\section*{Correlated multiple sampling: transfer function and white noise}

\subsection*{1. Premises and conventions}

\textbf{Readout.} A packet of $N$ electrons is measured $M$ times on a floating sense node, and the measurements leave the packet unchanged. Pair $k=0,1,\dots,M-1$ consists of a pedestal reading $A_k$ (node empty) at time $kt_0$ and a signal reading $B_k$ (packet on the node) at time $kt_0+D$, with $t_0>0$ and $D>0$:
\begin{equation}
A_k=b_k+v(kt_0),\qquad B_k=b_k+gN+v(kt_0+D).
\label{readings}
\end{equation}
Here $g>0$ is the output voltage per electron, with the sign of the output chosen to make it positive. The offset $b_k$ is common to the two readings of pair $k$ and may differ from pair to pair. The readings are instantaneous and free of timing jitter.

\textbf{Noise.} The noise $v(t)$ is real, has zero mean and finite variance $s^2$, and is wide-sense stationary. It is taken at the converter input, so its spectrum includes the filtering by the analogue chain. Frequencies $f$ are in cycles per unit time. The power spectral density $S(f)$ is one-sided, and the covariance is
\begin{equation}
C(\tau)=\langle v(t+\tau)v(t)\rangle=\int_0^\infty S(f)\cos(2\pi f\tau)\,df,\qquad C(0)=s^2 .
\label{wk}
\end{equation}

\textbf{Output.} The processed value is the difference of the two averages:
\begin{equation}
y=\frac1M\sum_{k=0}^{M-1}B_k-\frac1M\sum_{k=0}^{M-1}A_k .
\label{output}
\end{equation}

\textbf{Two orders of reading.} Both are covered by \eqref{readings}:
\begin{itemize}
\item \emph{Interleaved}, $0<D<t_0$: the sequence is $A_0,B_0,A_1,B_1,\dots$ This is the Skipper sequence, in which the packet moves onto the node and back in every cycle.
\item \emph{Grouped}, $D>(M-1)t_0$: the last pedestal reading, at $(M-1)t_0$, precedes the first signal reading, at $D$.
\end{itemize}
In both orders $D$ is the distance between the starts of the two groups, and $t_0$ is the spacing within each group.

\subsection*{2. Signal gain}

Insert \eqref{readings} into \eqref{output}. The offsets cancel pair by pair:
\begin{equation}
y=gN+\frac1M\sum_{k=0}^{M-1}\bigl[v(kt_0+D)-v(kt_0)\bigr].
\label{ynoise}
\end{equation}
Since $\langle v\rangle=0$, the mean is $\langle y\rangle=gN$. The signal gain does not depend on $M$, and $y/g$ is an unbiased estimate of $N$. An rms voltage divided by $g$ is therefore an rms noise in electrons.

\subsection*{3. Transfer function}

Replace $v(t)$ by the test input $e^{\mathrm i2\pi ft}$. The noise part of \eqref{ynoise} becomes
\begin{equation}
H(f)=\bigl(e^{\mathrm i2\pi fD}-1\bigr)\,
\frac1M\sum_{k=0}^{M-1}e^{\mathrm i2\pi fkt_0}.
\label{hdef}
\end{equation}
A start at time $t$ instead of zero multiplies this by $e^{\mathrm i2\pi ft}$, which has modulus one. The power response $|H|^2$ is thus independent of the start time.

\emph{First factor.} Take out half the phase:
\begin{equation}
e^{\mathrm i2\pi fD}-1
=e^{\mathrm i\pi fD}\bigl(e^{\mathrm i\pi fD}-e^{-\mathrm i\pi fD}\bigr)
=2\mathrm i\,e^{\mathrm i\pi fD}\sin(\pi fD).
\end{equation}

\emph{Second factor.} For $ft_0$ not an integer the ratio of the geometric series differs from one, so
\begin{equation}
\frac1M\sum_{k=0}^{M-1}e^{\mathrm i2\pi fkt_0}
=\frac{1}{M}\,\frac{e^{\mathrm i2\pi fMt_0}-1}{e^{\mathrm i2\pi ft_0}-1}
=e^{\mathrm i\pi f(M-1)t_0}\,\frac{\sin(\pi fMt_0)}{M\sin(\pi ft_0)} .
\label{geom}
\end{equation}
The last step takes half the phase out of numerator and denominator.

\emph{Product.} The phase factors have modulus one. Hence
\begin{equation}
\boxed{\;|H(f)|^2=4\sin^2(\pi fD)\,
\frac{\sin^2(\pi fMt_0)}{M^2\sin^2(\pi ft_0)}\;}
\label{main}
\end{equation}

\emph{Integer $ft_0$.} Every term of the sum in \eqref{hdef} is then 1, and the average is 1. The quotient in \eqref{main} has the same limit, so \eqref{main} holds there when read as a limit:
\begin{equation}
|H(p/t_0)|^2=4\sin^2(\pi pD/t_0),\qquad p=0,1,2,\dots
\label{integer}
\end{equation}

\emph{Checks.} At $f=0$ the response vanishes, so a constant voltage is rejected. For $M=1$ the quotient equals 1, and $|H|^2=4\sin^2(\pi fD)$ is the response of a single correlated double sample.

\subsection*{4. Output variance from the spectrum}

Write the noise part of \eqref{ynoise} as $\sum_r a_rv(t_r)$. The index $r$ runs over the $2M$ readings, with $a_r=+1/M$ for signal and $a_r=-1/M$ for pedestal readings. By \eqref{wk},
\begin{equation}
\sigma_y^2=\sum_{r,r'}a_ra_{r'}C(t_r-t_{r'})
=\int_0^\infty S(f)\sum_{r,r'}a_ra_{r'}\cos[2\pi f(t_r-t_{r'})]\,df .
\end{equation}
The double sum equals $\bigl|\sum_ra_re^{\mathrm i2\pi ft_r}\bigr|^2$, because the sine terms are odd under exchange of $r$ and $r'$ and cancel. The sum inside the modulus is $H(f)$, so
\begin{equation}
\sigma_y^2=\int_0^\infty S(f)\,|H(f)|^2\,df .
\label{varspec}
\end{equation}

\subsection*{5. Independent readings}

Let the $2M$ reading times be distinct, and let the noise at different reading times be uncorrelated, which independence implies. Then $C(t_r-t_{r'})=0$ for $r\neq r'$, and the diagonal terms remain:
\begin{equation}
\boxed{\;\sigma_y^2=s^2\sum_ra_r^2=2M\,\frac{s^2}{M^2}=\frac{2s^2}{M}\;}
\label{white}
\end{equation}

\emph{Distinct times are required.} They are distinct in both orders of Section 1. Suppose instead that $D=mt_0$ with $1\le m\le M-1$. The $M-m$ times $mt_0,\dots,(M-1)t_0$ then belong to both groups, and their weights $+1/M$ and $-1/M$ cancel. There remain $2m$ readings of weight $\pm1/M$, with variance $2ms^2/M^2$. Equation \eqref{main} still holds, but \eqref{white} does not.

\emph{A spectrum that meets the premise.} Take $D=t_0/2$ in the interleaved order. All readings then lie on a grid of spacing $t_0/2$. Let $S(f)=S_0$ for $f<1/t_0$ and zero above. From \eqref{wk},
\begin{equation}
C(\tau)=S_0\,\frac{\sin(2\pi\tau/t_0)}{2\pi\tau},\qquad C(0)=\frac{S_0}{t_0}=s^2 .
\label{band}
\end{equation}
$C$ vanishes at every nonzero multiple of $t_0/2$, so the readings are uncorrelated. Equating \eqref{varspec} with \eqref{white} gives
\begin{equation}
t_0\int_0^{1/t_0}|H(f)|^2\,df=\frac2M .
\label{area}
\end{equation}
The area under the power response falls as $1/M$, and this is the averaging gain seen in the frequency domain.

\subsection*{6. Where the two orders place their passbands}

\textbf{Interleaved, $D=t_0/2$.} Use $\sin(\pi ft_0)=2\sin(\pi ft_0/2)\cos(\pi ft_0/2)$ in \eqref{main}:
\begin{equation}
|H_{\rm I}(f)|^2=\frac{\sin^2(\pi fMt_0)}{M^2\cos^2(\pi ft_0/2)} .
\label{inter}
\end{equation}
At $f=p/t_0$ with odd $p$, \eqref{integer} gives $|H_{\rm I}|^2=4$. This is the largest possible value, since both averages in \eqref{output} have a response of modulus at most 1. For $M\ge2$ the zeros nearest to the peak at $1/t_0$ lie at $f=(1\pm1/M)/t_0$. At low frequency, $ft_0\le1/2$, the cosine squared is at least $1/2$, so
\begin{equation}
|H_{\rm I}(f)|^2\le\frac{2}{M^2}\qquad(0\le ft_0\le1/2).
\label{lowbound}
\end{equation}
The interleaved read with $D=t_0/2$ has its peak response at the odd multiples of the cycle frequency $1/t_0$, and its bound on slow noise falls as $1/M^2$.

\textbf{Grouped, $D=Mt_0$.} Equation \eqref{main} becomes
\begin{equation}
|H_{\rm G}(f)|^2=\frac{4\sin^4(\pi fMt_0)}{M^2\sin^2(\pi ft_0)} .
\label{group}
\end{equation}
At $f_1=1/(2Mt_0)$ the numerator is 4. Since $\sin x\le x$ for $x\ge0$,
\begin{equation}
|H_{\rm G}(f_1)|^2=\frac{4}{M^2\sin^2(\pi/2M)}\ge\frac{16}{\pi^2}.
\end{equation}
A larger $M$ moves $f_1$ down but does not lower the response there below $16/\pi^2$.

\textbf{Ratio.} The two orders share the quotient in \eqref{main} and differ in $D$. Therefore
\begin{equation}
\frac{|H_{\rm G}(f_1)|^2}{|H_{\rm I}(f_1)|^2}
=\frac{\sin^2(\pi f_1Mt_0)}{\sin^2(\pi f_1t_0/2)}
=\frac{1}{\sin^2(\pi/4M)} .
\label{ratio}
\end{equation}
By \eqref{white} both orders leave the same variance from uncorrelated readings. They differ in their response to correlated noise.

\subsection*{7. Noise with a finite correlation time}

Let a noise component $u(t)$ have covariance $C_u(\tau)=s_u^2e^{-|\tau|/\tau_u}$. Define
\begin{equation}
q=e^{-t_0/\tau_u},\qquad p=e^{-D/\tau_u}.
\end{equation}
The variance of $y$ is the sum of the variances of the two averages minus twice their covariance. Among the pairs of indices $(j,k)$, the difference $j-k=n$ occurs $M-|n|$ times. Hence
\begin{equation}
\sigma_u^2=\frac{2}{M^2}\sum_{n=-(M-1)}^{M-1}(M-|n|)
\bigl[C_u(nt_0)-C_u(nt_0+D)\bigr].
\label{lag}
\end{equation}

\emph{Auxiliary sum.} Let $T=\sum_{n=1}^{M-1}(M-n)q^n$. Subtracting $qT$ term by term gives
\begin{equation}
(1-q)T=Mq-\sum_{n=1}^{M}q^n=Mq-\frac{q(1-q^M)}{1-q},
\end{equation}
\begin{equation}
T=\frac{q\,[M(1-q)-(1-q^M)]}{(1-q)^2}.
\label{tsum}
\end{equation}
The first part of the sum in \eqref{lag} is $s_u^2(M+2T)$ in both orders.

\emph{Interleaved, $0<D<t_0$.} For $n\ge0$ the shifted covariance is $s_u^2\,p\,q^n$. For $n<0$ the time $nt_0+D$ is negative, and the covariance is $s_u^2\,q^{|n|}/p$. The second part of the sum is therefore $s_u^2[Mp+(p+1/p)T]$. With $2-p-1/p=-(1-p)^2/p$,
\begin{equation}
\sigma_{u,\rm I}^2=\frac{2s_u^2(1-p)}{M^2}\left[M-\frac{1-p}{p}\,T\right].
\label{vi}
\end{equation}

\emph{Grouped, $D=Mt_0$.} All times $nt_0+D$ are positive, and the double sum factorises:
\begin{equation}
\sum_{j,k=0}^{M-1}q^{M+j-k}=q^M\,\frac{1-q^M}{1-q}\;
\frac{q^{-(M-1)}(1-q^M)}{1-q}=q\left(\frac{1-q^M}{1-q}\right)^2 ,
\end{equation}
\begin{equation}
\sigma_{u,\rm G}^2=\frac{2s_u^2}{M^2}\left[M+2T-q\left(\frac{1-q^M}{1-q}\right)^2\right].
\label{vg}
\end{equation}

\emph{Check.} For $\tau_u\to0$ at fixed $t_0$ and $D$, the quantities $q$, $p$ and $T/p$ tend to zero; the last does so because $q/p=e^{-(t_0-D)/\tau_u}$ with $D<t_0$. Both \eqref{vi} and \eqref{vg} then tend to $2s_u^2/M$, in agreement with \eqref{white}.

\subsection*{8. Numerical illustration: Skipper CCD}

\textbf{Data.} The packet is read with $M=$ 400 samples, each taking a cycle of $t_0=$ 20 $\mu$s. Each cycle contains one pedestal and one signal reading, at an assumed distance $D=$ 10 $\mu$s, which is half a cycle. The $M$ cycles take 8 ms.

\textbf{Assumed noise model.} The noise is $v=w+u$, with $w$ and $u$ uncorrelated with each other.
\begin{itemize}
\item $w$ is uncorrelated between readings, with an assumed rms value $s_w$ of 3 electrons per reading.
\item $u$ has the covariance of Section 7, with an assumed rms value $s_u$ of 3 electrons and an assumed correlation time $\tau_u$ of 1 ms.
\end{itemize}
The variances of the two components add. The grouped order is evaluated with the same $M$, $t_0$ and noise, and with $D=Mt_0$.

\textbf{Passband.} The interleaved response has peaks with $|H_{\rm I}|^2=4$ at the odd multiples of $1/t_0=$ 50 kHz. The zeros nearest to the peak at $1/t_0$ are 125 Hz to either side. The comparison frequency is $f_1=$ 62.5 Hz.

\begin{center}
\begin{tabular}{lcc}
Quantity & Interleaved & Grouped\\ \hline
$|H(f_1)|^2$ & 6.25 × 10⁻⁶ & 1.62\\
rms from $w$ (electrons) & 0.212 & 0.212\\
rms from $u$ (electrons) & 0.0159 & 1.91\\
total rms (electrons) & 0.213 & 1.92
\end{tabular}
\end{center}

The $w$ row is $s_w\sqrt{2/M}$ from \eqref{white}; the $u$ row follows from \eqref{vi} and \eqref{vg}. In the interleaved read the slow component adds less than one hundredth of the variance left by $w$. In the grouped read it adds more than ten times that variance. In this model the Skipper sequence thus reaches a total readout noise of 0.213 electrons rms, against 1.92 electrons for the grouped order.

Does taking more samples always lower the total readout noise? The plot shows the total rms against $M$ for both orders, with $t_0=$ 20 $\mu$s, $s_w=$ 3 electrons, $s_u=$ 3 electrons and $\tau_u=$ 1 ms held fixed. In the interleaved order the noise falls throughout, whereas in the grouped order it passes through a minimum, rises to a maximum as the slow component takes over, and only then falls again.

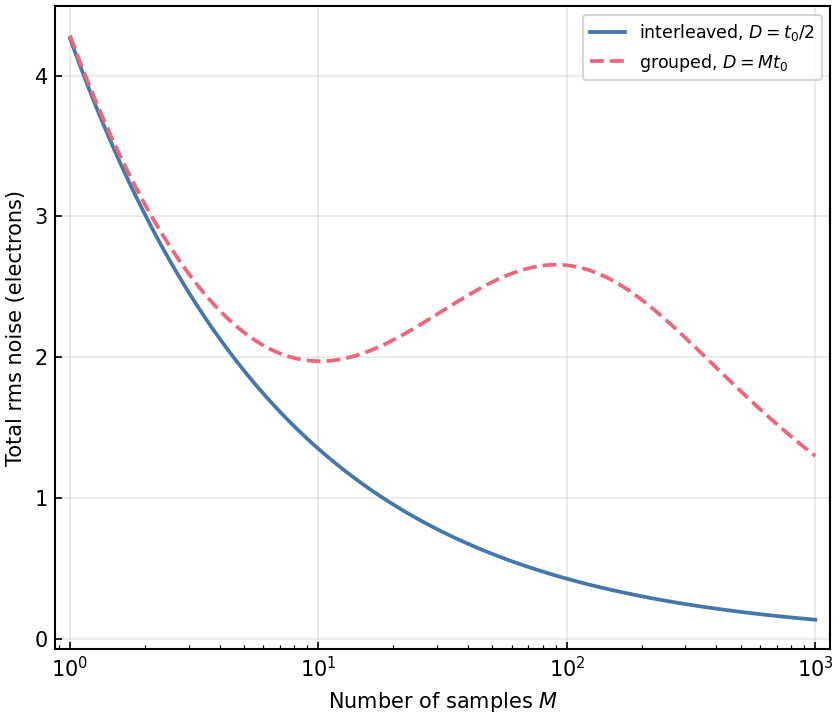

